Readsorption error in a desorption energy

1. Premises and conventions

A sample that carries an adsorbed layer is heated in a pumped chamber, and the density of the released gas is recorded against the sample temperature. The record is called the desorption curve, and the temperature of its maximum is the peak temperature T_p. A released molecule either leaves through the pump or strikes the sample and sticks again. The second event is called readsorption.

Energies are per molecule, and k_B is the Boltzmann constant. A ratio E/(k_B T) keeps its value when E is replaced by the molar energy and k_B by the molar gas constant. The letter R is reserved for the readsorption number defined in Section 2. The derivation rests on six premises.

P1. The sample has an adsorbing area A with one kind of site. It holds N molecules, which adsorb and desorb without dissociating. Desorption is of first order: each molecule leaves with a probability per unit time

k(T) = ν exp(−E/(k_B T)),   (1)

where T is the uniform temperature of the sample. The desorption energy E and the prefactor ν are positive constants.

P2. A molecule that strikes the adsorbing area sticks with a probability s that is independent of temperature and coverage.

P3. The chamber has a volume V and holds a gas of uniform number density n, with a Maxwell distribution of velocities at a fixed temperature T_g. The chamber walls neither hold nor release this gas. Every part of A receives the same flux of molecules as a plane surface exposed to it.

P4. The pump removes Sn molecules per unit time, where the pumping speed S is constant. No gas is admitted.

P5. The temperature rises linearly, T = T_i + βt, with a heating rate β > 0. At t = 0 the sample holds N_i molecules, and T_i is low enough for the desorption curve to be rising at the start.

P6. The gas is quasi-steady: the accumulation term V dn/dt is dropped from the balance of molecules in the gas.

Section 7 derives the first-order effect of relaxing P6. Section 8 replaces the last sentence of P3 by a transport law for the pores of a film.

2. The balances and the effective prefactor

Let m be the mass of a molecule and u its velocity component toward a surface. By P3, u has the distribution

f(u) = (m/(2π k_B T_g))^(1/2) exp(−m u²/(2 k_B T_g)).

Molecules with a component between u and u + du arrive at the rate n u f(u) du per unit area, provided u > 0. The total flux onto the surface is therefore

J = n ∫₀^∞ u f(u) du = n (k_B T_g/(2π m))^(1/2) = n v/4,   (2)

where v = (8 k_B T_g/(π m))^(1/2) is the mean speed of the gas.

By P2, the number of molecules readsorbed per unit time is sAJ = (sAv/4) n. This has the form of the pump term Sn, with sAv/4 in place of S: the sample acts on the gas as a second pump. The ratio of the two speeds is the readsorption number

R = s A v/(4S).   (3)

It is dimensionless. It is also constant during the heating, because s, A and S are constant and v belongs to the fixed gas temperature T_g, not to the sample temperature T.

The adsorbed layer loses kN molecules per unit time and regains RSn. The gas receives kN and loses RSn to the sample and Sn to the pump. The two balances are

dN/dt = −kN + R S n,   (4)

V dn/dt = kN − (1 + R) S n.   (5)

Their sum, d(N + Vn)/dt = −Sn, states that the total number of molecules changes by what the pump removes.

Under P6 the left side of (5) is set to zero, which gives

n = kN/((1 + R) S).   (6)

Inserting this in (4) gives dN/dt = −kN + RkN/(1 + R) = −kN/(1 + R). Hence

dN/dt = −k_eff N,   k_eff = ν_eff exp(−E/(k_B T)),   ν_eff = ν/(1 + R).   (7)

The layer still decays by a first-order law with the energy E, and readsorption divides the prefactor by 1 + R. By (6), the flow into the pump is Sn = k_eff N = −dN/dt, so the recorded density is proportional to the net rate of loss from the sample.

The factor 1 + R can also be obtained by counting. A molecule in the gas is removed by the pump and by the sample at rates in the ratio 1 : R. It is therefore pumped with probability p = 1/(1 + R) and readsorbed with probability q = R/(1 + R). The probability that it is readsorbed j times and then pumped is q^j p. The mean number of readsorptions is

Σ j q^j p = p q/(1 − q)² = q/p = R,

where the sum runs over j = 0, 1, 2, … and is evaluated by differentiating the geometric series. On average a molecule must thus desorb 1 + R times before it is pumped. At fixed temperature each stay on the surface lasts 1/k on average, so the mean total time on the surface is (1 + R)/k = 1/k_eff, in agreement with (7).

3. The peak temperature

By P5, dt = dT/β, and (7) becomes d(ln N)/dT = −k_eff/β. Integration from T_i and multiplication by k_eff give the desorption curve:

S n(T) = N_i k_eff(T) exp[−(1/β) ∫ k_eff(T′) dT′],   (8)

with the integral taken from T_i to T. Since d(ln k_eff)/dT = E/(k_B T²), the logarithmic derivative of (8) is

d(ln n)/dT = E/(k_B T²) − k_eff(T)/β.   (9)

The first term on the right falls steadily toward zero as T increases, while k_eff/β rises steadily toward ν_eff/β. The right side is therefore strictly decreasing, and it is negative at high enough T. By P5 it is positive at T_i. It has one zero, and this zero is the single maximum T_p of the curve.

Define the true reduced energy by

x = E/(k_B T_p),

where T_p is the peak temperature that is observed, with readsorption present. Setting (9) to zero gives

k_eff(T_p) = β x/T_p.   (10)

By (7), the left side equals ν e^(−x)/(1 + R). Rearranging,

x e^x = ν T_p/(β (1 + R)).   (11)

The initial amount N_i does not appear, so the peak temperature is independent of it.

To predict T_p from E, multiply (11) by x and use x T_p = E/k_B. The result is x² e^x = νE/(k_B β (1 + R)). Let W be the principal branch of the Lambert function, defined for positive arguments by W(y) exp(W(y)) = y. Taking the square root and dividing by 2 gives an equation for (x/2) e^(x/2), whose solution is

x = 2 W( (1/2) [νE/(k_B β (1 + R))]^(1/2) ),   T_p = E/(k_B x).   (12)

W is an increasing function. At fixed E, ν and β, a larger R therefore lowers x and raises T_p: readsorption moves the peak to a higher temperature.

4. The apparent energy

Consider an analysis that uses the observed T_p, the heating rate β and the true prefactor ν, but ignores readsorption. It applies (11) with R = 0 and obtains an apparent energy E_app. With x_app = E_app/(k_B T_p), its equation is

x_app e^(x_app) = ν T_p/β,   that is,   x_app = W(ν T_p/β).   (13)

The function y e^y increases from zero to infinity for positive y, so (13) has one positive solution.

The reduced energies x and x_app are formed with the same observed T_p, and their ratio is E_app/E. Dividing (13) by (11) cancels ν, β and T_p:

(x_app/x) exp(x_app − x) = 1 + R.

The natural logarithm of this equation is the relation between the apparent and the true energy:

x_app − x + ln(x_app/x) = ln(1 + R).   (14)

It holds under P1 to P6 for any R ≥ 0.

The sign of the error follows from (14). Write Λ = ln(1 + R) and g(y) = y + ln y, so that (14) reads g(x_app) − g(x) = Λ. The derivative g′(y) = 1 + 1/y is positive, so g is strictly increasing. For R = 0 the two reduced energies coincide. For R > 0, Λ is positive, and so x_app > x and

E_app > E.

Ignoring readsorption overestimates the desorption energy. The analysis attributes to a higher energy the delay that (7) assigns to a smaller prefactor.

This conclusion uses the premise that the analysis has the true ν. If it uses another value ν_a in (13), the same division replaces 1 + R by (1 + R) ν_a/ν, and the right side of (14) becomes ln(ν_a/ν_eff). The energy is then overestimated when ν_a > ν_eff and underestimated when ν_a < ν_eff. Ignoring readsorption is thus equivalent to using a prefactor that is too large by the factor 1 + R.

5. Size of the error

Let R > 0. By the mean value theorem there is a number ξ between x and x_app for which g(x_app) − g(x) = (1 + 1/ξ)(x_app − x). Equating this to Λ and multiplying by k_B T_p gives

E_app − E = k_B T_p Λ ξ/(1 + ξ),   x < ξ < x_app.   (15)

The factor ξ/(1 + ξ) increases with ξ, so its values at the two ends of the interval bound the error:

k_B T_p Λ x/(1 + x) < E_app − E < k_B T_p Λ x_app/(1 + x_app).   (16)

Both bounds lie below k_B T_p Λ. By (15), the error falls short of k_B T_p Λ by the fraction 1/(1 + ξ), which is less than 1/(1 + x). For x ≫ 1, therefore,

E_app − E ≈ k_B T_p ln(1 + R).

For R ≪ 1 the logarithm is R to first order, and the error is proportional to R. For R ≫ 1 it approaches ln R, and the error in units of k_B T_p grows logarithmically.

Dividing (16) by E = x k_B T_p, and replacing x_app/(1 + x_app) by its upper bound 1, gives bounds on the relative error:

Λ/(1 + x) < (E_app − E)/E < Λ/x.

A tolerance on the energy can be turned into a condition on R. Putting x_app = (1 + η) x in (14) gives ηx + ln(1 + η) = Λ. The left side increases with η, so at a given x the relative error does not exceed a chosen value η when

1 + R ≤ (1 + η) e^(ηx).

When R is known, the error can be removed. By (13), the right side of (11) equals x_app e^(x_app)/(1 + R), and solving (11) for x gives

E = k_B T_p W( x_app e^(x_app)/(1 + R) ).   (17)

6. Separating the energy from the readsorption number

The curve (8) contains ν and R through the single combination ν_eff. A surface with prefactor ν and readsorption number R delivers the same flow to the pump as a surface with prefactor ν/(1 + R) and no readsorption, at every temperature and heating rate. No fit to curves taken at one value of R can therefore separate ν from R.

The energy can nevertheless be found without knowing either. Writing (10) as ν_eff exp(−E/(k_B T_p)) = βE/(k_B T_p²) and taking logarithms gives

ln(T_p²/β) = E/(k_B T_p) + ln(E/(k_B ν_eff)).   (18)

Since R is constant, the last term is the same for all heating rates. A plot of ln(T_p²/β) against 1/T_p is a straight line of slope E/k_B, and readsorption changes its intercept but not its slope. If the rates β and β′ give peaks at T_p and T_p′, subtracting the two forms of (18) gives

E = k_B ln[β′ T_p²/(β T_p′²)] / (1/T_p − 1/T_p′).   (19)

With E known, (18) yields ν_eff. By (3) and (7),

1/ν_eff = 1/ν + (s A v/(4ν)) (1/S).   (20)

Under P1 to P6, values of 1/ν_eff obtained at several pumping speeds lie on a straight line against 1/S. Its intercept is 1/ν, and R = ν/ν_eff − 1 then follows at each speed.

7. Storage of molecules in the gas

Now keep the term V dn/dt in (5). At a maximum of n this term vanishes, so (6) and the relation dN/dt = −k_eff N hold at that instant without P6. Differentiate (5) with respect to time and evaluate it at the maximum, where dn/dt = 0 and dk/dt = kβx/T_p:

V d²n/dt² = N dk/dt + k dN/dt = kN (βx/T_p − k_eff).

Division by kN = (1 + R) S n gives the peak condition of the full balances:

k_eff(T_p) = βx/T_p − [V/((1 + R) S)] (1/n) d²n/dt².   (21)

The last term already carries a factor V. To first order in V, its curvature may therefore be taken from the quasi-steady curve. Differentiating (9) gives

d²(ln n)/dT² = −2E/(k_B T³) − (k_eff/β) E/(k_B T²),

which at the peak equals −x(x + 2)/T_p² by (10). Because dn/dt = 0 there, (1/n) d²n/dt² = −(β/T_p)² x(x + 2). Equation (21) becomes

k_eff(T_p) = (βx/T_p)(1 + δ),   δ = ε (1 + 2/x)/(1 + R),   ε = βxV/(S T_p).   (22)

By (6) and (10), ε is the ratio Vn/N of molecules in the gas to molecules on the sample at the peak, to the same order. Premise P6 corresponds to ε ≪ 1. Comparison of (22) with (10) shows that storage replaces 1 + R by (1 + R)(1 + δ) in (11). To first order it adds δ to the right side of (14), so it acts in the same direction as readsorption.

8. A porous film

Let the sample be a film of thickness L and face area A_f on an impermeable substrate. The coordinate z runs from the substrate, z = 0, to the free face, z = L. The film has a porosity φ, made of open cylindrical pores of diameter d_p ≪ L, and the pore walls are the whole adsorbing area. A cylinder has a wall area 4/d_p per unit of its own volume, so the wall area per unit volume of film is a = 4φ/d_p, and A = a A_f L.

The flux J onto the pore walls may now depend on z. The following premises replace the last sentence of P3. Molecules move through the pores by flights from wall to wall, with diffuse re-emission, without collisions in the gas and without diffusion along the walls. The pore gas is at the sample temperature and is quasi-steady. The flux J is continuous at the free face, where it equals the chamber value nv/4.

Under these conditions Knudsen's law gives the diffusivity d_p v_T/3 for a straight pore, where v_T is the mean speed at the sample temperature. For the network of pores, this is multiplied by φ/κ, which defines the tortuosity κ. With a pore gas density n_p, the wall flux is J = n_p v_T/4, and the flow in the z direction per unit face area is

−(φ/κ)(d_p v_T/3) ∂n_p/∂z = −G ∂J/∂z,   G = 4φ d_p/(3κ).   (23)

The speed v_T has cancelled, so G is independent of temperature.

Let σ(z, t) be the number of adsorbed molecules per unit wall area. The balances for the walls and for the pore gas are

∂σ/∂t = −kσ + sJ,   −G ∂²J/∂z² = a (kσ − sJ).   (24)

No molecules cross the substrate, so ∂J/∂z = 0 at z = 0. By P6, the flow out of the free face equals the flow into the pump: −G A_f ∂J/∂z = Sn = 4SJ/v. The condition at z = L is thus

L ∂J/∂z = −BJ,   B = 4SL/(G v A_f).   (25)

The functions cos(θz/L) satisfy the condition at the substrate. They satisfy (25) when

θ tan θ = B.   (26)

This equation has one root θ_j between (j − 1)π and (j − 1/2)π for each j = 1, 2, …. By the Sturm–Liouville theorem, the corresponding cosines form a complete orthogonal set on the film. They do not depend on temperature, so one expansion serves throughout the heating.

Expand σ and J in these modes, with amplitudes σ_j(t) and J_j(t). The second equation of (24) gives G θ_j² J_j/L² = a (kσ_j − sJ_j), so that

J_j = a k σ_j/(a s + G θ_j²/L²).

Inserting this in the first equation of (24) gives

dσ_j/dt = −k σ_j/(1 + R_j),   R_j = a s L²/(G θ_j²) = R B/θ_j².   (27)

The last form follows from (3) and (25), whose product is RB = a s L²/G. Each mode obeys (7) with its own constant readsorption number R_j, and Sections 3 to 5 apply to the peak of each mode.

Let the initial coverage be uniform. With ζ = z/L, the amplitude of mode j is proportional to ∫ cos(θ_j ζ) dζ / ∫ cos²(θ_j ζ) dζ, with both integrals from 0 to 1. The number of molecules in the mode is its amplitude times a further factor ∫ cos(θ_j ζ) dζ. The fraction of the molecules in mode j is therefore

w_j = 2 sin²θ_j / (θ_j (θ_j + sin θ_j cos θ_j)).   (28)

The desorption curve of the film is the sum of curves of the form (8), with readsorption numbers R_j and weights w_j.

For small B, (26) gives θ_1² = B to leading order. Also B/θ_1² = (tan θ_1)/θ_1 = 1 + θ_1²/3 + …, and (28) expands as w_1 = 1 − θ_1⁴/45 + …. Hence

R_1 = R (1 + B/3 + …),   w_1 = 1 − B²/45 + ….   (29)

As B tends to zero, the first mode takes up all the molecules and R_1 tends to R. For a porous film, the uniform flux of P3 is thus the limit B ≪ 1, with A equal to the internal wall area.

As S increases, B increases and θ_1 rises toward π/2 without reaching it. By (27), and with the expressions for a and G, at every pumping speed

R_1 > R_min = 4 a s L²/(π² G) = 12 κ s L²/(π² d_p²).   (30)

A faster pump lowers the readsorption number of the slowest mode toward this floor, which is set by the film and its sticking probability.

9. Numerical illustration: ammonia from a porous low-k film

Take a model low-k dielectric film of thickness L = 100 nm on one face of a wafer of diameter 300 mm. Its assumed parameters are the porosity φ = 0.3, the pore diameter d_p = 2 nm and the tortuosity κ = 3. Ammonia, of molecular mass 17 amu, covers the pore walls uniformly at the start, with the assumed values E = 1.0 eV, ν = 10¹³ s⁻¹ and s = 0.1. All results below belong to this model.

The chamber has V = 0.01 m³, S = 0.005 m³/s and T_g = 300 K. The wafer is heated from T_i = 300 K at β = 0.2 K/s.

The face area is A_f = 0.0707 m², and the pore walls have the area A = 4.24 m². The mean speed in (2) is v = 611 m/s. Equations (3) and (7) give

R = 1.30 × 10⁴,   Λ = 9.470,   ν_eff = 7.71 × 10⁸ s⁻¹.

By (12), x = 24.99, and the peak lies at T_p = 464.3 K. With R = 0, the same equation would place it at 342.7 K.

An analysis that takes the observed peak and ignores readsorption finds from (13)

x_app = 34.15,   E_app = 1.366 eV.

The two terms on the left of (14) are x_app − x = 9.158 and ln(x_app/x) = 0.312, and their sum is Λ. The energy is overestimated by 0.366 eV, or 37 percent. The bounds (16) are 0.364 eV and 0.368 eV, and the simple estimate k_B T_p Λ is 0.379 eV.

The effect of P6 follows from (22). At the peak ε = 0.022, and storage in the gas adds δ = 1.8 × 10⁻⁶ to the right side of (14), less than a thousandth of Λ.

The effect of the uniform flux in P3 follows from Section 8. Equation (25) gives B = 0.174, and (26) gives θ_1 = 0.405. The first mode holds the fraction w_1 = 0.9994 of the ammonia and has R_1 = 1.059 R. Its peak lies at 465.3 K, and the main maximum of the sum of the first three modes lies within a tenth of a kelvin of this temperature. The corresponding apparent energy is 1.369 eV, so the gradient in the pores changes the error by less than a fiftieth of its size. The floor (30) is R_min = 912. Even in the limit of infinite pumping speed, the peak of the slowest mode would give an apparent energy of 1.240 eV.

The error E_app − E for a uniform flux is compared in the figure with that for the slowest mode of the film, as S is varied at β = 0.2 K/s with all other parameters fixed. The two agree for B ≪ 1, where both lie slightly below the uniform-flux estimate k_B T_p Λ, and they separate around B = 1, at S = 0.029 m³/s. With a faster pump the uniform-flux error keeps falling, whereas that of the slowest mode levels off toward the 0.240 eV set by R_min.

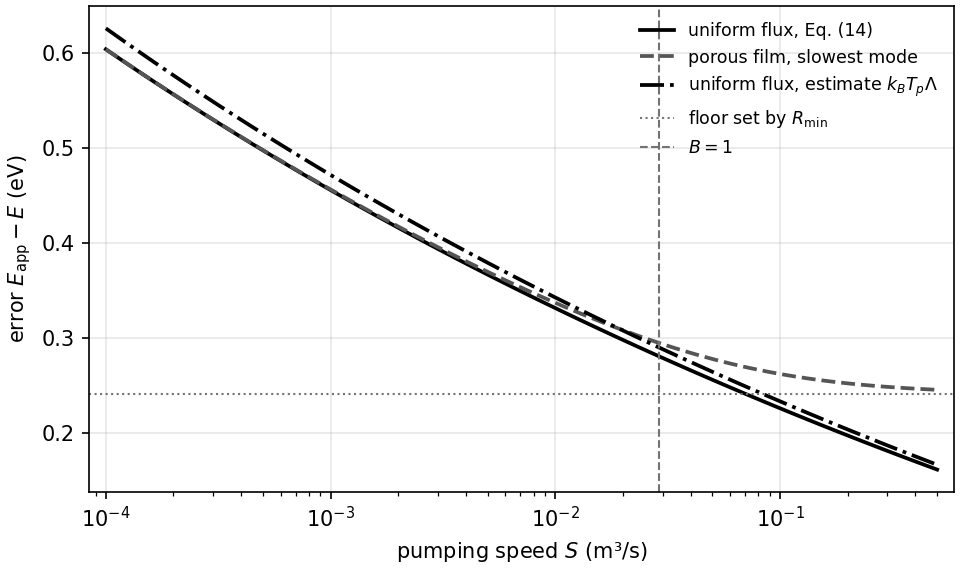

Finally, return to the uniform-flux model and repeat the heating at β′ = 0.5 K/s. By (12), the peak moves to T_p′ = 480.6 K. Equation (19), applied to the two unrounded peak temperatures, returns 1.000 eV, the energy assumed for the model, whereas the single peak analysed without readsorption gave 1.366 eV.